Dear colleague,

Your crack runs through silicon and meets a weakly bonded Si--Si wafer joint at a right angle. It turns into the joint, rather than entering the second wafer, if the joint's fracture energy is below one quarter of the solid's. One stress function and two candidate paths suffice to derive this rule.

\section*{Premises and conventions}

Both wafers are replaced by the same isotropic, linear elastic solid in plane strain. The joint has no thickness and transmits traction and displacement until it breaks, so that the unbroken joint does not disturb the elastic field. The crack lies along the negative $x$ axis, its tip rests on the joint at $r=0$, and the polar angle $\theta$ is measured from the direction straight ahead. The joint is the line $\theta=\pm\pi/2$. The load is pure mode I with stress intensity factor $K>0$, defined by $\sigma_{yy}=K/\sqrt{2\pi r}$ straight ahead of the tip.

The fracture energies $\Gamma_s$ of the solid and $\Gamma_i$ of the joint are energies per unit area of crack advance, with both new faces counted together. $\Gamma_s$ is the same in every direction. The load rises slowly from zero, and a path advances when its energy release rate reaches its fracture energy. One short extension is considered at a time.

\section*{One basis function}

The model keeps a single term of the crack-tip field, written as an Airy stress function:
\begin{equation}
\Phi=\frac{K}{\sqrt{2\pi}}\,r^{3/2}f(\theta),\qquad
f(\theta)=\frac{4}{3}\cos^3\frac{\theta}{2}.
\end{equation}
Its Laplacian is
\begin{equation}
\nabla^2\Phi=\frac{2K}{\sqrt{2\pi r}}\cos\frac{\theta}{2}.
\end{equation}
The function $r^{-1/2}\cos(\theta/2)$ is harmonic, so $\nabla^4\Phi=0$, which is the condition for a compatible plane elastic field without body forces. The tractions on a ray at angle $\theta$ follow from
\begin{equation}
\sigma_{\theta\theta}=\frac{\partial^2\Phi}{\partial r^2}
=\frac{K}{\sqrt{2\pi r}}\,\frac{3f}{4},\qquad
\sigma_{r\theta}=-\frac{\partial}{\partial r}
\left(\frac{1}{r}\frac{\partial\Phi}{\partial\theta}\right)
=-\frac{K}{\sqrt{2\pi r}}\,\frac{f'}{2}.
\end{equation}
At $\theta=\pm\pi$ both $f$ and $f'$ vanish, so the crack faces are free of traction. At $\theta=0$ the normal traction is $K/\sqrt{2\pi r}$, as the definition of $K$ requires.

\section*{From tractions to a short kink}

Now cut a kink of length $a$ along one ray. Cutting removes the tractions that the ray carried before. For a straight half-infinite crack, a normal traction $p(r)$ removed over the last length $a$ before the new tip produces
\begin{equation}
k_I=\sqrt{\frac{2}{\pi}}\int_0^a\frac{p(r)}{\sqrt{a-r}}\,dr,
\end{equation}
and a removed shear traction produces $k_{II}$ through the same integral. The leading-order kink model keeps this straight-crack integral for a turned kink and inserts the tractions of the turned ray. This is the model's closing premise, and it is used here at a right angle too.

For a traction $p=nK/\sqrt{2\pi r}$ with a constant $n$, the substitution $r=a\sin^2u$ gives
\begin{equation}
k_I=\frac{nK}{\pi}\int_0^a\frac{dr}{\sqrt{r(a-r)}}
=\frac{nK}{\pi}\int_0^{\pi/2}2\,du=nK.
\end{equation}
The kink length drops out. Each kink factor is therefore the corresponding traction coefficient on the ray:
\begin{equation}
\frac{k_I}{K}=\frac{3f(\theta)}{4},\qquad
\frac{k_{II}}{K}=-\frac{f'(\theta)}{2}.
\end{equation}

\section*{Two paths, four numbers}

The right-angle problem needs $f$ and $f'$ on two rays:
\begin{center}
\begin{tabular}{lcccc}
Path & $f$ & $f'$ & $k_I/K$ & $k_{II}/K$\\
\hline
Penetration, $\theta=0$ & $4/3$ & $0$ & $1$ & $0$\\
Deflection, $\theta=\pi/2$ & $\sqrt2/3$ & $-1/\sqrt2$ & $1/(2\sqrt2)$ & $1/(2\sqrt2)$
\end{tabular}
\end{center}
With Young's modulus $E$, Poisson's ratio $\nu$ and $E'=E/(1-\nu^2)$, Irwin's relation for plane strain reads $G=(k_I^2+k_{II}^2)/E'$. The two energy release rates are
\begin{equation}
G_p=\frac{K^2}{E'},\qquad
G_d=\frac{K^2}{E'}\left(\frac18+\frac18\right)=\frac{G_p}{4}.
\end{equation}
Opening and shear contribute equally to $G_d$. Since $k_I$ is positive, the kink is opened rather than pressed shut.

Penetration starts at $G_p=\Gamma_s$. Deflection starts at $G_p/4=\Gamma_i$, that is, at $G_p=4\Gamma_i$. As the load rises, deflection comes first if
\begin{equation}
4\Gamma_i<\Gamma_s,\qquad\text{or}\qquad
\frac{\Gamma_i}{\Gamma_s}<\frac14.
\end{equation}
At equality both paths reach their thresholds together. Above one quarter the crack penetrates, even if the joint is weaker than the solid.

The value of $\Gamma_i$ in this inequality belongs to a crack in the joint with $k_{II}=k_I$. A value measured in pure opening can replace it if the joint's fracture energy does not depend on the ratio of shear to opening.

\section*{Numbers for two joints}

The elastic scale comes from the compiled silicon constants $C_{11}=165.64$ GPa, $C_{12}=63.94$ GPa and $C_{44}=79.51$ GPa (Oses 2018). Their Voigt averages define the isotropic stand-in, with bulk modulus $B$ and shear modulus $\mu$:
\begin{equation}
B=\frac{C_{11}+2C_{12}}{3},\qquad
\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
E'=\frac{4\mu(3B+\mu)}{3B+4\mu}.
\end{equation}
This gives $E'=174$ GPa. I assume $\Gamma_s=3$ J\,m$^{-2}$ for the solid and compare two model joints, A and B, with assumed fracture energies of 0.5 and 0.8 J\,m$^{-2}$. The stress intensity factors at which the two paths start are
\begin{equation}
K_p=\sqrt{E'\Gamma_s},\qquad K_d=2\sqrt{E'\Gamma_i}.
\end{equation}
Penetration needs $K_p=0.722$ MPa\,m$^{1/2}$ in both cases. The joints differ in $K_d$:
\begin{center}
\begin{tabular}{lccl}
Joint & $\Gamma_i/\Gamma_s$ & $K_d$ (MPa\,m$^{1/2}$) & First advance\\
\hline
A & 0.167 & 0.590 & into the joint\\
B & 0.267 & 0.746 & into the second wafer
\end{tabular}
\end{center}
Joint B is weaker than the solid, yet its ratio lies above one quarter and the crack passes through it. These loads are results of the model, because they rest on assumed fracture energies. The elastic modulus sets their scale but cancels from the choice of path.

\section*{Comparison with the general angle}

Leaving $\theta$ free in the same basis function gives
\begin{equation}
\frac{k_I}{K}=\cos^3\frac{\theta}{2},\qquad
\frac{k_{II}}{K}=\sin\frac{\theta}{2}\cos^2\frac{\theta}{2},
\end{equation}
and hence
\begin{equation}
\frac{G(\theta)}{G_p}
=\cos^4\frac{\theta}{2}
\left(\cos^2\frac{\theta}{2}+\sin^2\frac{\theta}{2}\right)
=\cos^4\frac{\theta}{2}.
\end{equation}
At $\theta=\pi/2$ the cosine squared is one half, and its square is the quarter found from the two-path table. The general formula also justifies the choice of penetration path. It has its maximum at $\theta=0$, so in a solid with direction-independent $\Gamma_s$ the straight path reaches its threshold first.

Suppose next that the joint is inclined and meets the forward direction at an acute angle $\theta$. Its other arm lies at $\pi-\theta$ on the opposite side of the crack and has the smaller energy release rate, because $\cos^4(\theta/2)$ falls between $0$ and $\pi$. If $\Gamma_i$ is the same for all mixtures of opening and shear, the crack enters the acute arm when
\begin{equation}
\theta<\theta_c=2\arccos\left[\left(\frac{\Gamma_i}{\Gamma_s}\right)^{1/4}\right].
\end{equation}
For joint A, $\theta_c=101^\circ$. This exceeds a right angle, so joint A deflects the crack at every acute inclination as well. For joint B, $\theta_c=88.1^\circ$, so joint B deflects the crack when it is inclined below that angle. The right-angle joint is thus the most demanding orientation: a ratio below one quarter secures deflection at all inclinations within these premises.

The energy release rate of a kink relative to straight penetration, $G(\theta)/G_p$, is compared here with the fixed fracture-energy ratios $\Gamma_i/\Gamma_s$ of joint A (0.167) and joint B (0.267), without added tension $T$. A joint can deflect the crack at angles where the curve lies above its level. The curve falls through the level of joint B just before the right angle and through that of joint A only beyond it.

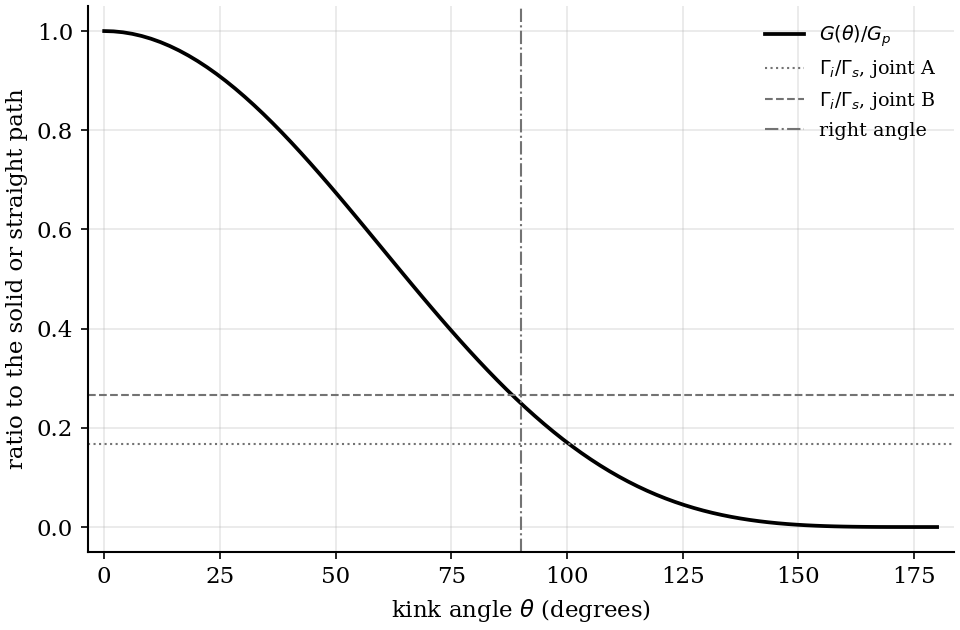

\section*{One more mode: stress across the joint}

A uniform stress $\sigma_{xx}=T$ can be added to the crack-tip field. It leaves the crack faces and the straight path free of additional traction, but it pulls on the right-angle joint. Take $T\geq0$ and compare starter kinks of equal length $a$ on the two paths. The same kink integral adds
\begin{equation}
\Delta k_I=\sqrt{\frac{2}{\pi}}\,T\int_0^a\frac{dr}{\sqrt{a-r}}
=T\sqrt{\frac{8a}{\pi}}
\end{equation}
to the deflected kink and leaves $k_{II}$ unchanged. With $\tau=T\sqrt a/K$, the ratio of energy release rates becomes
\begin{equation}
\frac{G_d}{G_p}
=\left(\frac{1}{2\sqrt2}+\sqrt{\frac8\pi}\,\tau\right)^2+\frac18
=\frac14+\frac{2\tau}{\sqrt\pi}+\frac{8\tau^2}{\pi}.
\end{equation}
For fixed $T$ and $a$, $G_d$ grows with $K$. Deflection therefore precedes straight penetration if $\Gamma_i/\Gamma_s$ lies below this ratio evaluated at $K=K_p$.

For an assumed tension $T=50$ MPa and an assumed starter length $a=100$ nm, the limiting ratio is 0.276. If the fracture energy of joint B is the same for all mixtures of opening and shear, joint B now lies below the limit, and its crack turns into the joint. As $a$ goes to zero at fixed $T$ and $K$, $\tau$ vanishes and the one-quarter rule returns.

For your wafers, the comparison therefore calls for four quantities: the fracture energy of the solid, that of the joint at the kink's ratio of shear to opening, the elastic modulus $E'$, and the tension across the joint combined with the starter length as $T\sqrt a$. When the last quantity vanishes, the dividing line is $\Gamma_i=\Gamma_s/4$.

With best regards,

Your colleague in theory